Question: How does the self-energy become an optical potential, and where does the 6β₁ come from?

I want to describe an electron or positron outside an atom or ion by a one-particle equation containing a self-energy Σ(E). Why does the elastic amplitude obey that equation, and why does Im Σ mean absorption? At large r the direct second-order diagram is supposed to give

−α₁/(2r⁴) − (α₂ − 6β₁)/(2r⁶).

How does an energy-dependent, nonlocal operator turn into this, what are the three constants for hydrogen, and what does the potential do to high-l Rydberg levels of atoms like Li and Na?

Answer:

Conventions and premises

Atomic units are used: ħ = mₑ = e = 1, with energies in hartree. The motion is nonrelativistic and the nucleus is fixed. The target has a nondegenerate, spherical ground state Φ₀ of energy E₀, and the projectile energy E is measured from E₀. H is the full Hamiltonian, a(r) removes an electron at r, and H_HF is the Hartree-Fock Hamiltonian of the target. Spin labels are suppressed.

For a positron, a(r) removes the positron, H_HF is replaced by its Hamiltonian in the static field of the target, and the hole and exchange terms below are absent. This version also covers hydrogen as a target, with the electron spin as a spectator.

1. The elastic amplitude obeys the Dyson equation

Define the one-particle Green's function at complex energy z:

g(z; r, r′) = ⟨Φ₀| a(r) (z + E₀ − H)⁻¹ a†(r′) |Φ₀⟩ + ⟨Φ₀| a†(r′) (z − E₀ + H)⁻¹ a(r) |Φ₀⟩.

The self-energy is defined by the Dyson equation

[z − H_HF − Σ(z)] g(z) = 1.

Let a†_φ create the projectile in an incoming state φ of energy E on a neutral target. The outgoing-wave scattering state is, by the Gell-Mann–Goldberger formula,

|Ψ⟩ = lim(η→0⁺) iη (E + iη + E₀ − H)⁻¹ a†_φ |Φ₀⟩.

The elastic amplitude is its overlap with the undisturbed target, ψ(r) = ⟨Φ₀|a(r)|Ψ⟩. Inserting |Ψ⟩ produces iη times the first part of g. The second part has its singularities at energies up to −I, where I is the ionisation energy of the target. For E > −I it stays finite, so iη times it tends to zero and may be added freely. Hence

ψ = lim iη g(E + iη) φ.

Apply the Dyson equation before taking the limit:

[E + iη − H_HF − Σ(E + iη)] iη g φ = iη φ → 0.

Therefore

(H_HF + Σ_E) ψ = E ψ, with Σ_E = Σ(E + i0).

A bound level of projectile plus ion is an isolated pole of g. There iη g φ tends to ψ⟨ψ|φ⟩, where ψ is again the overlap amplitude. The same equation follows for Rydberg levels.

2. Im Σ is absorption

Let J be the outward flux of j = Im(ψ*∇ψ) through a large sphere. Multiply the equation by ψ*, integrate over the sphere and subtract the complex conjugate. The Hermitian potentials cancel. By Green's theorem the kinetic energy contributes −iJ, and the self-energy contributes 2i Im⟨ψ|Σ_E|ψ⟩. Their sum is zero, so

J = 2 Im⟨ψ|Σ_E|ψ⟩.

A negative value is a net loss from the elastic channel. For an incoming plane wave of unit density and speed v, the absorption cross section is

σ_abs = −(2/v) Im⟨ψ|Σ_E|ψ⟩.

3. The direct second-order diagram at large r

H_HF contains the first-order interaction, so Σ starts at second order. In the direct diagram the projectile excites the target to a state n with excitation energy ωₙ > 0, propagates, and then de-excites it. With real target states, define

Vₙ(r) = ⟨n| Σᵢ 1/|r − rᵢ| |0⟩.

The sign of the projectile charge enters twice and cancels. With h the one-particle Hamiltonian of the projectile,

Σ_E = Σₙ Vₙ (E − ωₙ − h + i0)⁻¹ Vₙ.

For an electron, three other contributions exist at this order: the exchange diagram, the diagrams with two holes, and the correction that excludes occupied orbitals from the propagation. Only the direct diagram is followed here, and Σ_E denotes it from here on.

The imaginary part of the resolvent is −π δ(E − ωₙ − h). Thus Im⟨Σ_E⟩ ≤ 0 for the direct diagram, and it vanishes when no E − ωₙ lies in the spectrum of h. Then the potential is real.

4. Expansion in the excitation energy

For slow motion of the projectile,

(E − ωₙ − h)⁻¹ = −1/ωₙ + (h − E)/ωₙ² − (h − E)²/ωₙ³ + …

First term. Outside the target,

1/|r − rᵢ| = Σ_L rᵢᴸ P_L(cos θᵢ)/rᴸ⁺¹,

where θᵢ is the angle between r and rᵢ. The L = 0 part vanishes because n is orthogonal to the ground state. Spherical symmetry removes products of different L. So

−Σₙ Vₙ²/ωₙ = −α₁/(2r⁴) − α₂/(2r⁶) − …,

α_L = 2 Σₙ |⟨n| Σᵢ rᵢᴸ P_L(cos θᵢ) |0⟩|²/ωₙ.

With oscillator strengths fₙ = 2ωₙ|⟨n|Σᵢ zᵢ|0⟩|², this gives α₁ = Σₙ fₙ/ωₙ².

Second term. Write h = −½∇² + U, with U local at large r. Expanding the double commutator [V,[V,h]] = −(∇V)² gives

V(h − E)V = ½[V²(h − E) + (h − E)V²] + ½(∇V)².

Take the matrix element between solutions of (h − E)ψ = 0. The bracket vanishes, and the local potential ½(∇V)²/ωₙ² remains. This equivalence holds for on-shell matrix elements, that is, to first order in Σ.

For the dipole part, the three components of a transition with z-strength zₙ² have V = zₙx/r³, zₙy/r³ and zₙz/r³. Direct differentiation gives

Σ (∇V)² = 6zₙ²/r⁶.

The second term is therefore 3β₁/r⁶, with

β₁ = Σ zₙ²/ωₙ² = ½ Σₙ fₙ/ωₙ³.

In the first sum each dipole triplet is counted once. The quadrupole part has V ∝ r⁻³ and starts at r⁻⁸.

Third term. Since ∇²V = 0 outside the target, (h − E)Vψ = −∇V·∇ψ. The dipole contribution is thus of order |∇ψ|²/(ωₙ³r⁶).
• Around a neutral target at wave number k, it is of order k²/r⁶ and drops out of the r⁻⁶ coefficient as k → 0.
• For Rydberg levels let n grow at fixed l/n. Then r scales as n² and |∇ψ|² as |ψ|²/r, so the term counts as r⁻⁷.

Adding the first two terms gives the low-energy result

Σ_E → −α₁/(2r⁴) − (α₂ − 6β₁)/(2r⁶).

The 6β₁ is the cost in kinetic energy of a projectile whose wave function is modulated by Vₙ(r) while the target is excited.

5. The constants for hydrogen

The sums over n follow from one inhomogeneous equation. With φ₀ = e⁻ʳ/√π and h₀ the hydrogen Hamiltonian, solve

(h₀ + ½)χ_L = rᴸ P_L φ₀.

Set χ_L = F_L(r) P_L φ₀. This reduces to

−½[F″ + 2F′/r − L(L+1)F/r²] + F′ = rᴸ.

Trying F = a rᴸ + b rᴸ⁺¹, the powers rᴸ and rᴸ⁻¹ require b(L+1) = 1 and aL = b(L+1). Hence

F_L = rᴸ/L + rᴸ⁺¹/(L+1).

The angular average of P_L² is 1/(2L+1), and ⟨rᵏ⟩ = (k+2)!/2ᵏ⁺¹. Then:

α₁ = (2/3)[⟨r²⟩ + ⟨r³⟩/2] = 9/2

α₂ = (2/5)[⟨r⁴⟩/2 + ⟨r⁵⟩/3] = 15

β₁ = ⟨χ₁|χ₁⟩ = (1/3)[⟨r²⟩ + ⟨r³⟩ + ⟨r⁴⟩/4] = 43/8

So α₂ − 6β₁ = −69/4, and the r⁻⁶ term for hydrogen is repulsive.

6. Illustration: a high-l level outside a Li-like and a Na-like core

Both atoms here are models with a singly charged closed-shell core, and the results belong to the models. The outer electron is hydrogenic, and its penetration into the core and exchange with it are left out.

Li-like core: two independent 1s electrons in the field of an assumed effective charge ζ = 2.7. Lengths scale as 1/ζ and energies as ζ², so the hydrogen constants give

α₁ = 2(9/2)/ζ⁴ = 0.169
α₂ = 2(15)/ζ⁶ = 0.0774
β₁ = 2(43/8)/ζ⁶ = 0.0277

Na-like core: assumed α₁ = 1 and α₂ = 1.5, with all dipole strength at one assumed excitation energy ω₁ = 2.5 hartree. For a single line, β₁ = α₁/(2ω₁) = 0.200.

Take the circular level n = 6, l = n − 1. Its radial function u = rR is proportional to rⁿe^(−r/n), so

⟨r⁻ᵖ⟩ = (2/n)ᵖ (2n − p)!/(2n)!

This gives ⟨r⁻⁴⟩ = 1.04 × 10⁻⁶ and ⟨r⁻⁶⟩ = 2.06 × 10⁻⁹. The first-order shift is

ΔE = −½α₁⟨r⁻⁴⟩ − ½(α₂ − 6β₁)⟨r⁻⁶⟩.

Divided by Planck's constant, in MHz:

Li-like: r⁻⁴ term -578.98; r⁻⁶ term 0.60; total -578.37
Na-like: r⁻⁴ term -3418.80; r⁻⁶ term -2.03; total -3420.83

Polarisation lowers both levels. The r⁻⁶ term raises the Li-like level, where 6β₁ exceeds α₂, and lowers the Na-like one, where it does not.

The dipole part of the Na-like shift can also be found without expanding in 1/ω₁. The dipole interaction takes the outer electron to l ± 1, and the operator h + ω₁ − E is inverted there in a basis of five functions rᵖe^(−r/n). This gives -3410.89 MHz, while −½α₁⟨r⁻⁴⟩ + 3β₁⟨r⁻⁶⟩ gives -3410.66 MHz. The difference is smaller than the β₁ term itself, which is 8.14 MHz.

The plot below shows what the dipole part adds to −½α₁⟨r⁻⁴⟩ as ω₁ varies, with α₁ = 1 and n = 6 held fixed, both without the expansion and from the β₁ term alone. The β₁ term overestimates this positive correction at low excitation energy, and the two curves draw together as ω₁ grows.

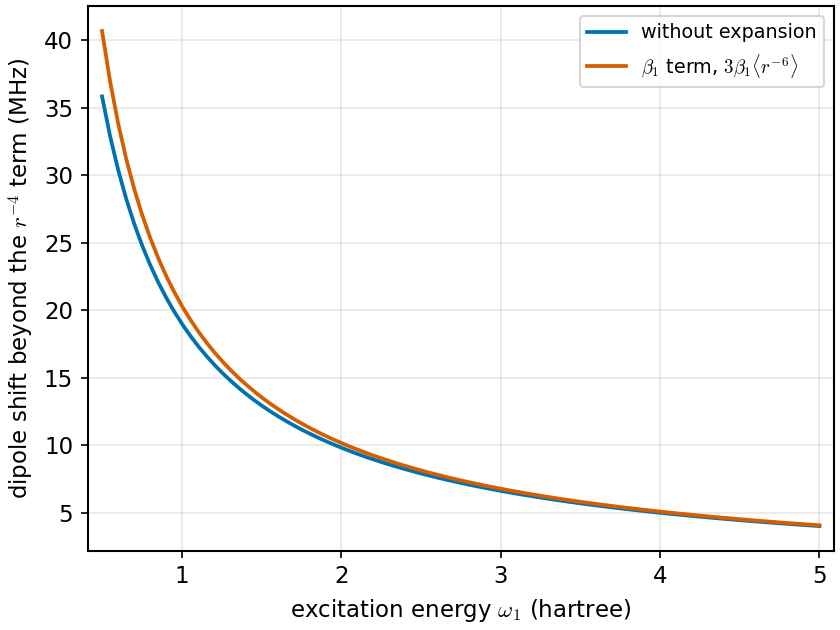

